LEAKAGE FIGURE OF MERIT AT FIXED EQUIVALENT OXIDE THICKNESS
Solution key, 20 marks

QUESTION

A single dielectric layer of thickness t and relative permittivity k fills the space 0 < x < t between two electrodes. Its equivalent oxide thickness, EOT, is the thickness of a reference layer of relative permittivity k_S = 3.9 that has the same capacitance per area.

(a) Express t through EOT. [3]
(b) Find how the transmission of an electron through the layer depends on t at vanishing oxide voltage. [6]
(c) Show how a small oxide voltage changes the exponent. [4]
(d) Derive the quantity that ranks dielectrics of equal EOT, and the EOT that corresponds to one decade of leakage. [4]
(e) Evaluate the results for Al₂O₃ on Ge at EOT = 1.5 nm. [3]

PREMISES AND CONVENTIONS

1. The layer is uniform and free of charge, and the field is normal to it.

2. The electron moves along x, with no transverse momentum. It has effective mass m in the layer and masses m₁ and m₂ in the electrodes. Its wave function ψ and the quantity ψ′/m(x) are continuous at both faces, where m(x) is the local mass.

3. The electron energy is the zero of energy. The conduction band edge of the layer lies at φ > 0 at the injecting face x = 0. In the electrodes the electron propagates with real wave numbers K₁ > 0 and K₂ > 0.

4. The oxide voltage V ≥ 0 lowers the barrier linearly towards x = t. The elementary charge is e > 0.

5. The leakage current density is J = J₀P. Here P is the transmission at the stated energy, and J₀ does not depend on t at fixed voltage.

6. P denotes the full transmission, and T denotes its exponential factor. The ranking in part (d) refers to T.

SOLUTION

(a) Thickness at fixed EOT [3]

Let the electrodes carry charges ±σ per area. Gauss's law gives the field σ/(ε₀k) in the layer, so the voltage across it is σt/(ε₀k). The capacitance per area is therefore

ε₀k/t.

For the reference layer it is ε₀k_S/EOT. Equating the two gives

t = (k/k_S) EOT.   (1)

At equal EOT, the physical thickness is proportional to k.

(b) Transmission at vanishing voltage [6]

For V → 0 the barrier is flat, and inside the layer the Schrödinger equation reads

−(ħ²/2m) ψ″ + φψ = 0.

Its solutions are combinations of exp(−κx) and exp(κx), with

κ = √(2mφ)/ħ.   (2)

Define χ = ψ′/κ inside the layer, θ = κt, and the two matching ratios

g₁ = mK₁/(m₁κ),   g₂ = mK₂/(m₂κ).

The incident wave has amplitude 1, the reflected wave r and the transmitted wave τ, with the transmitted wave written as τ exp[iK₂(x − t)]. Continuity at x = t gives

ψ(t) = τ,   χ(t) = i g₂τ.

The solution inside the layer with these end values is

ψ(x) = ψ(t) cosh κ(t − x) − χ(t) sinh κ(t − x).

Evaluating it and its derivative at x = 0 gives

ψ(0) = τ(cosh θ − i g₂ sinh θ),
χ(0) = τ(−sinh θ + i g₂ cosh θ).

Continuity at x = 0 requires

ψ(0) = 1 + r,   χ(0) = i g₁(1 − r).

The combination ψ(0) + χ(0)/(i g₁) eliminates r and equals 2:

2 = τ[(1 + g₂/g₁) cosh θ + i(1/g₁ − g₂) sinh θ].

The transmission is the ratio of transmitted to incident flux, which is (g₂/g₁)|τ|². Hence

P = 4g₁g₂ / [(g₁ + g₂)² cosh²θ + (1 − g₁g₂)² sinh²θ].   (3)

For large θ, both cosh²θ and sinh²θ approach exp(2θ)/4. The sum of their coefficients factorises:

(g₁ + g₂)² + (1 − g₁g₂)² = (1 + g₁²)(1 + g₂²).

It follows that, as θ → ∞,

P/(C T) → 1,   T = exp(−2κt),
C = 16g₁g₂ / [(1 + g₁²)(1 + g₂²)].   (4)

The matching factor C does not contain t. The dependence on thickness in this limit is carried by T. Inserting (1) and (2) gives

ln T = −2 (k/k_S) EOT √(2mφ)/ħ.   (5)

(c) Effect of a small oxide voltage [4]

With voltage, the barrier height above the electron energy is φ − eVx/t. Let u = eV/φ < 1 and s = x/t. The local decay constant is then

κ(x) = κ√(1 − us).

The WKB method applies where |dκ(x)/dx| ≪ κ(x)². Differentiation gives the ratio

|dκ(x)/dx| / κ(x)² = u / [2κt(1 − us)^(3/2)],

which vanishes throughout the layer as u → 0. The WKB exponential factor is

T(V) = exp[−2 ∫ κ(x) dx] = exp[−2κt G(u)],

where the integral runs from x = 0 to x = t and

G(u) = ∫₀¹ √(1 − us) ds = (2/(3u)) [1 − (1 − u)^(3/2)].   (6)

Expanding (1 − u)^(3/2) = 1 − 3u/2 + 3u²/8 + … gives

G(u) = 1 − u/4 + O(u²).

Thus G → 1 as V → 0, and (5) is recovered. To first order in u in the exponent, the voltage multiplies T by

T(V)/T = exp(κtu/2).

For this factor to be close to 1, the voltage must satisfy

eV ≪ 2φ/(κt).   (7)

This is the meaning of low oxide voltage in (5). For κt > 2 it is a stricter condition than eV ≪ φ, because the small relative change of the exponent is multiplied by the exponent itself.

(d) Ranking and cost of a decade [4]

Define the figure of merit

F = k√(mφ).

For two dielectrics A and B at the same EOT, subtraction of their expressions (5) gives

ln(T_B/T_A) = [2√2 EOT/(k_S ħ)] (F_A − F_B).   (8)

The bracket in front is positive. If F_A > F_B, then T_A < T_B: the dielectric with the larger k√(mφ) has the smaller exponential factor. The permittivity enters linearly because it sets the thickness through (1). The mass and the barrier enter under a square root because they set κ through (2).

If the products J₀C of the two layers are equal, (4) gives (J_B/J_A)/(T_B/T_A) → 1 as κt → ∞ in both layers.

Now keep the dielectric and its electrodes fixed, and increase EOT by Δ. From (5),

T(EOT + Δ)/T(EOT) = exp[−2kΔ√(2mφ)/(k_S ħ)].

Setting this ratio to 1/10 and taking the logarithm gives

Δ = k_S ħ ln 10 / [2k√(2mφ)],   k_S = 3.9.   (9)

Since J₀ and C do not depend on t, the ratio of the currents J also tends to 1/10 for large κt. An increase of EOT by Δ removes one decade of leakage, and a decrease by Δ adds one. Equation (9) can be written Δ = k_S ħ ln 10/(2√2 F), so a larger figure of merit also means a smaller EOT per decade.

(e) Al₂O₃ on Ge at EOT = 1.5 nm [3]

The layer is modelled as corundum with its c axis normal to the Ge surface. The field then lies along c, and the static dielectric constant parallel to c applies: k = 11.614 (compiled value, Stokey 2021, temperature not stated). The electron enters from Ge. The barrier φ = 2.5 eV and the mass m = 0.3 mₑ are assumed, where mₑ is the free-electron mass. The leakage results below therefore belong to this model.

Thickness, from (1):
t = 4.47 nm.

Decay constant, from (2):
κ = 4.44 nm⁻¹.

Exponential factor, from (5):
ln T = −39.6, so T = 6.10 × 10⁻¹⁸.

EOT per decade, from (9):
Δ = 0.0871 nm.
By (1), this corresponds to a physical thickness of 0.259 nm.

For the ranking, compare a model reference layer with k = k_S at the same EOT, with an assumed barrier of 3 eV and an assumed mass of 0.4 mₑ. With m in units of mₑ and φ in eV, the figures of merit are

F = 10.1 for the Al₂O₃ model,
F = 4.27 for the reference model.

The Al₂O₃ model has the larger figure of merit. By (8), its exponential factor is smaller than that of the reference by a factor of 7.99 × 10⁹, or 9.9 decades.

Equation (8) of part (d) is illustrated by plotting T at V → 0 against EOT for the Al₂O₃ model (k = 11.614, φ = 2.5 eV, m = 0.3 mₑ) and the reference model (k = 3.9, φ = 3 eV, m = 0.4 mₑ). On the logarithmic scale both curves are straight lines, and the one for the Al₂O₃ model falls more steeply, so its advantage in decades grows in proportion to EOT.

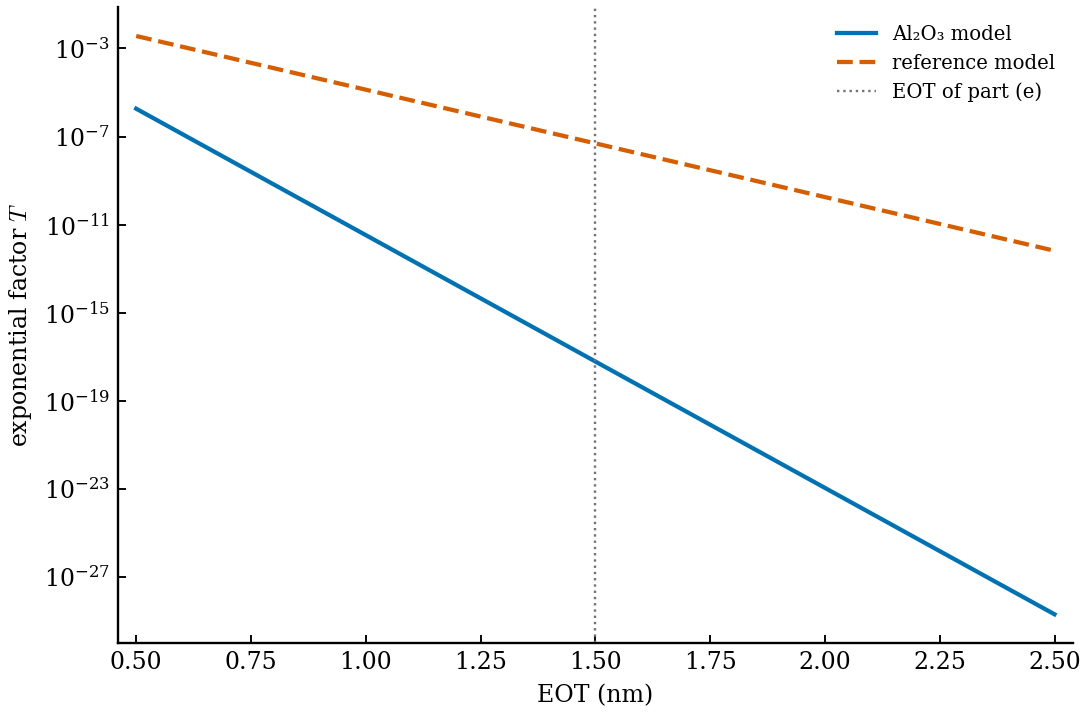

These values hold for V → 0. At an oxide voltage of 0.1 V, the full expression (6) multiplies T of the Al₂O₃ model by 1.49, which adds 0.17 decades of leakage at fixed J₀C.